\section*{Finding a biasing crossover from two power readings}

A square test array has $n=8$ rows and $n$ columns. Its magnetic tunnel junctions are all in the same magnetic state and are treated as identical. One crossing is addressed with $V=0.3\,\mathrm{V}$, but the junction at that crossing has been left out. The net power delivered by all line drivers is read under two biasing schemes:
\begin{equation}
P_{\mathrm h}=31.2\,\mu\mathrm{W}\quad\text{(half-voltage)},\qquad
P_{\mathrm t}=62.9\,\mu\mathrm{W}\quad\text{(third-voltage)}.
\end{equation}
These readings are made up for this exercise and rounded as data are. Your task is to infer the current law of the junctions, and from it the array sizes for which each scheme wastes less power.

\subsection*{Premises and conventions}

The voltage $v$ across a junction is its row voltage minus its column voltage. The current is odd, $I(-v)=-I(v)$, and positive for $v>0$. The lines have no resistance, the currents are steady, and the applied voltages are exact. The two schemes set these line voltages:

\begin{center}
\begin{tabular}{lcc}
Line & Half-voltage & Third-voltage\\ \hline
Addressed row & $V$ & $V$\\
Addressed column & $0$ & $0$\\
Other rows & $V/2$ & $V/3$\\
Other columns & $V/2$ & $V-V/3$
\end{tabular}
\end{center}

Wasted power means the power dissipated in all junctions except the addressed one. With row voltages $r_i$, column voltages $c_j$ and junction currents $I_{ij}$, the drivers deliver
\begin{equation}
\sum_i r_i\sum_j I_{ij}-\sum_j c_j\sum_i I_{ij}
=\sum_{i,j}(r_i-c_j)I_{ij}.
\end{equation}
A driver that absorbs power enters with a negative sign. Since the addressed junction is missing, the sum on the right is the wasted power, and the two readings measure it directly.

\subsection*{Step 1: count the stressed junctions}

\textbf{Predict first.} In which scheme do the junctions away from both addressed lines carry current?

Under half-voltage biasing those $(n-1)^2$ junctions have $v=0$. The other $2(n-1)$ junctions, on the addressed row or column, have $v=V/2$. Hence
\begin{equation}
P_{\mathrm h}=2(n-1)\frac V2\,I(V/2)=(n-1)V\,I(V/2).
\end{equation}
Under third-voltage biasing the junctions on the addressed lines have $v=V/3$, and the remaining $(n-1)^2$ have $v=-V/3$. Because $I$ is odd, each of them dissipates the same power. Their number is $2(n-1)+(n-1)^2=n^2-1$, so
\begin{equation}
P_{\mathrm t}=(n^2-1)\frac V3\,I(V/3).
\end{equation}

\subsection*{Step 2: locate the crossover}

\textbf{Predict first.} One waste grows as $n-1$ and the other as $n^2-1$. Which scheme gains as the array grows?

For $n\ge2$, divide the two results:
\begin{equation}
\frac{P_{\mathrm t}}{P_{\mathrm h}}=\frac{n+1}{N},\qquad
N=\frac{3\,I(V/2)}{I(V/3)}.
\end{equation}
The ratio rises with $n$, so growth favours half-voltage biasing. Third-voltage biasing wastes less power if and only if
\begin{equation}
n+1<N.
\end{equation}
The number $N$ belongs to the junction and the voltage $V$, and does not depend on the array size. One array therefore fixes the crossover for every size built from the same junctions:
\begin{equation}
N=(n+1)\frac{P_{\mathrm h}}{P_{\mathrm t}}=4.46.
\end{equation}
No particular current law was needed for this value.

\subsection*{Step 3: infer the current law}

Now adopt a power law with two unknown parameters, $p$ and $I_V$:
\begin{equation}
I(v)=I_V\left(\frac vV\right)^p,\qquad v>0,
\end{equation}
continued to negative $v$ as an odd function. The readings give the currents at two voltages:
\begin{align}
I(V/2)&=\frac{P_{\mathrm h}}{(n-1)V}=14.9\,\mu\mathrm{A},\\
I(V/3)&=\frac{3P_{\mathrm t}}{(n^2-1)V}=9.98\,\mu\mathrm{A}.
\end{align}

\textbf{Predict first.} What value of $p$ would make these currents stand in the ratio $3:2$?

The power law gives $I(V/2)/I(V/3)=(3/2)^p$, and hence
\begin{equation}
N=3\left(\frac32\right)^p,\qquad
p=\frac{\ln(N/3)}{\ln(3/2)}=0.980.
\end{equation}
The current scale follows by extrapolation from $V/2$ to $V$:
\begin{equation}
I_V=2^p\,I(V/2)=29.3\,\mu\mathrm{A}.
\end{equation}

\subsection*{Step 4: carry the data errors through}

Write the errors of the readings as additions to their logarithms:
\begin{equation}
\delta\ln P_{\mathrm h}=\gamma+\varepsilon_{\mathrm h},\qquad
\delta\ln P_{\mathrm t}=\gamma+\varepsilon_{\mathrm t}.
\end{equation}
Here $\gamma$ is a calibration error shared by both readings, with standard deviation $\sigma_\gamma=0.03$. The separate errors $\varepsilon_{\mathrm h}$ and $\varepsilon_{\mathrm t}$, which include rounding, each have standard deviation $\sigma=0.02$. All three have zero mean and are independent. These standard deviations are given with the exercise.

\textbf{Predict first.} Which of the three errors cannot reach $N$ or $p$?

Both quantities depend on the ratio of the readings, so $\gamma$ cancels:
\begin{equation}
\delta\ln N=\varepsilon_{\mathrm h}-\varepsilon_{\mathrm t},\qquad
\delta p=\frac{\varepsilon_{\mathrm h}-\varepsilon_{\mathrm t}}{\ln(3/2)}.
\end{equation}
The variances of independent errors add, which gives
\begin{equation}
\sigma_{\ln N}=\sqrt2\,\sigma=0.0283,\qquad
\sigma_p=\frac{\sqrt2\,\sigma}{\ln(3/2)}=0.0698.
\end{equation}

For the current scale, $\ln I_V=\ln I(V/2)+p\ln2$. Using $\ln(3/2)+\ln2=\ln3$,
\begin{equation}
\delta\ln I_V=\gamma+\frac{\ln3}{\ln(3/2)}\,\varepsilon_{\mathrm h}
-\frac{\ln2}{\ln(3/2)}\,\varepsilon_{\mathrm t}.
\end{equation}
The calibration error passes through with factor 1. The separate errors are multiplied by 2.71 and $-1.71$. Therefore
\begin{equation}
\sigma_{\ln I_V}=\sqrt{\sigma_\gamma^2+
\frac{(\ln3)^2+(\ln2)^2}{[\ln(3/2)]^2}\,\sigma^2}=0.0707.
\end{equation}

\textbf{Predict first.} At which voltage is the inferred current best determined?

At $v=xV$ the power law gives $\ln I=\ln I_V+p\ln x$. The errors of $p$ and $\ln I_V$ are correlated, with covariance $\sigma^2\ln6/[\ln(3/2)]^2$. The variance of $\ln I(xV)$ is thus
\begin{equation}
\sigma_\gamma^2+\sigma^2\,
\frac{(\ln3)^2+(\ln2)^2+2\ln6\,\ln x+2(\ln x)^2}{[\ln(3/2)]^2}.
\end{equation}
Setting its derivative with respect to $\ln x$ to zero gives $\ln x=-\tfrac12\ln6$, or $x=1/\sqrt6$. This is the geometric mean of $1/2$ and $1/3$, and the variance there is $\sigma_\gamma^2+\sigma^2/2$.

\subsection*{Step 5: decide between the schemes}

\textbf{Predict first.} Must $N$ be known to three figures to find the largest array that favours third-voltage biasing?

The array size is an integer. If $4<N<5$, then $n=3$ satisfies $n+1<N$ and $n=4$ does not. Three standard deviations of $\ln N$ on either side of the inferred value span
\begin{equation}
4.10<N<4.86.
\end{equation}
This whole interval lies between 4 and 5. Throughout it, third-voltage biasing wastes less power for $n=2$ and $n=3$, and half-voltage biasing wastes less for every $n\ge4$.

Half-voltage biasing wastes more power than third-voltage biasing to the left of the crossing at $n=N-1=3.46$, and less to the right of it. The figure shows both wasted powers against $n$, with $V=0.3\,\mathrm{V}$ and the junction currents held at $I(V/2)=14.9\,\mu\mathrm{A}$ and $I(V/3)=9.98\,\mu\mathrm{A}$. The curves are drawn through all values of $n$, but only the integers stand for arrays.

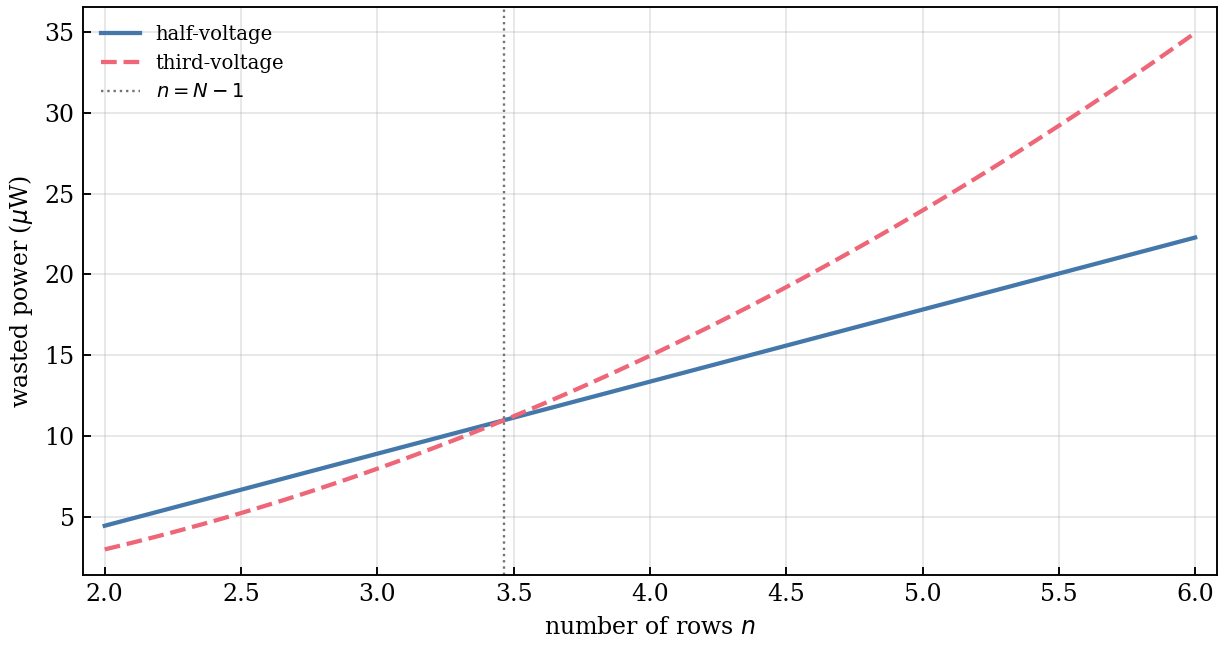

\subsection*{Step 6: test and use the ohmic law}

The inferred exponent is $p=0.98\pm0.07$. It differs from $1$ by less than one standard deviation, so the data are compatible with an ohmic junction, $I=Gv$. Taking $p=1$ from here on is a further premise, and it turns the crossover number into $N=9/2$.

\textbf{Predict first.} With $p$ fixed, does the extrapolation to $V$ still magnify the separate errors?

Each reading now gives its own estimate of the conductance $G$:
\begin{equation}
G_{\mathrm h}=\frac{2P_{\mathrm h}}{(n-1)V^2},\qquad
G_{\mathrm t}=\frac{9P_{\mathrm t}}{(n^2-1)V^2}.
\end{equation}
The corresponding resistances are $10.1\,\mathrm{k}\Omega$ and $10.0\,\mathrm{k}\Omega$. Combine the estimates as $\ln G=w\ln G_{\mathrm h}+(1-w)\ln G_{\mathrm t}$. The variance is
\begin{equation}
\sigma_{\ln G}^2=\sigma_\gamma^2+\left[w^2+(1-w)^2\right]\sigma^2,
\end{equation}
which is least at $w=1/2$. The best combination of this form is the geometric mean:
\begin{equation}
G=\sqrt{G_{\mathrm h}G_{\mathrm t}},\qquad
\frac1G=10.1\,\mathrm{k}\Omega,\qquad
\sigma_{\ln G}=\sqrt{\sigma_\gamma^2+\frac{\sigma^2}{2}}=0.0332.
\end{equation}
Since $I(V)=GV$ and $V$ is exact, this is also the standard deviation of $\ln I(V)$. It is smaller than the value $0.0707$ found with $p$ free, because no error in $p$ is carried from the measured voltages up to $V$.

\subsection*{Check yourself}

Predict $P_{\mathrm t}/P_{\mathrm h}$ for arrays with $n=3$ and $n=4$ at the same $V$, first from the inferred $N$ and then from the ohmic law.

\textbf{Answer.} The ratio is $(n+1)/N$, which becomes $2(n+1)/9$ for $p=1$:

\begin{center}
\begin{tabular}{ccc}
$n$ & From inferred $N$ & Ohmic law\\ \hline
3 & 0.896 & 0.889\\
4 & 1.12 & 1.11
\end{tabular}
\end{center}

Both columns pass through 1 between $n=3$ and $n=4$. The logarithm of each entry in the middle column has standard deviation $\sqrt2\,\sigma=0.0283$, inherited from $N$. The ohmic ratios contain neither $G$ nor $V$, so an error in either leaves the ohmic crossover unchanged.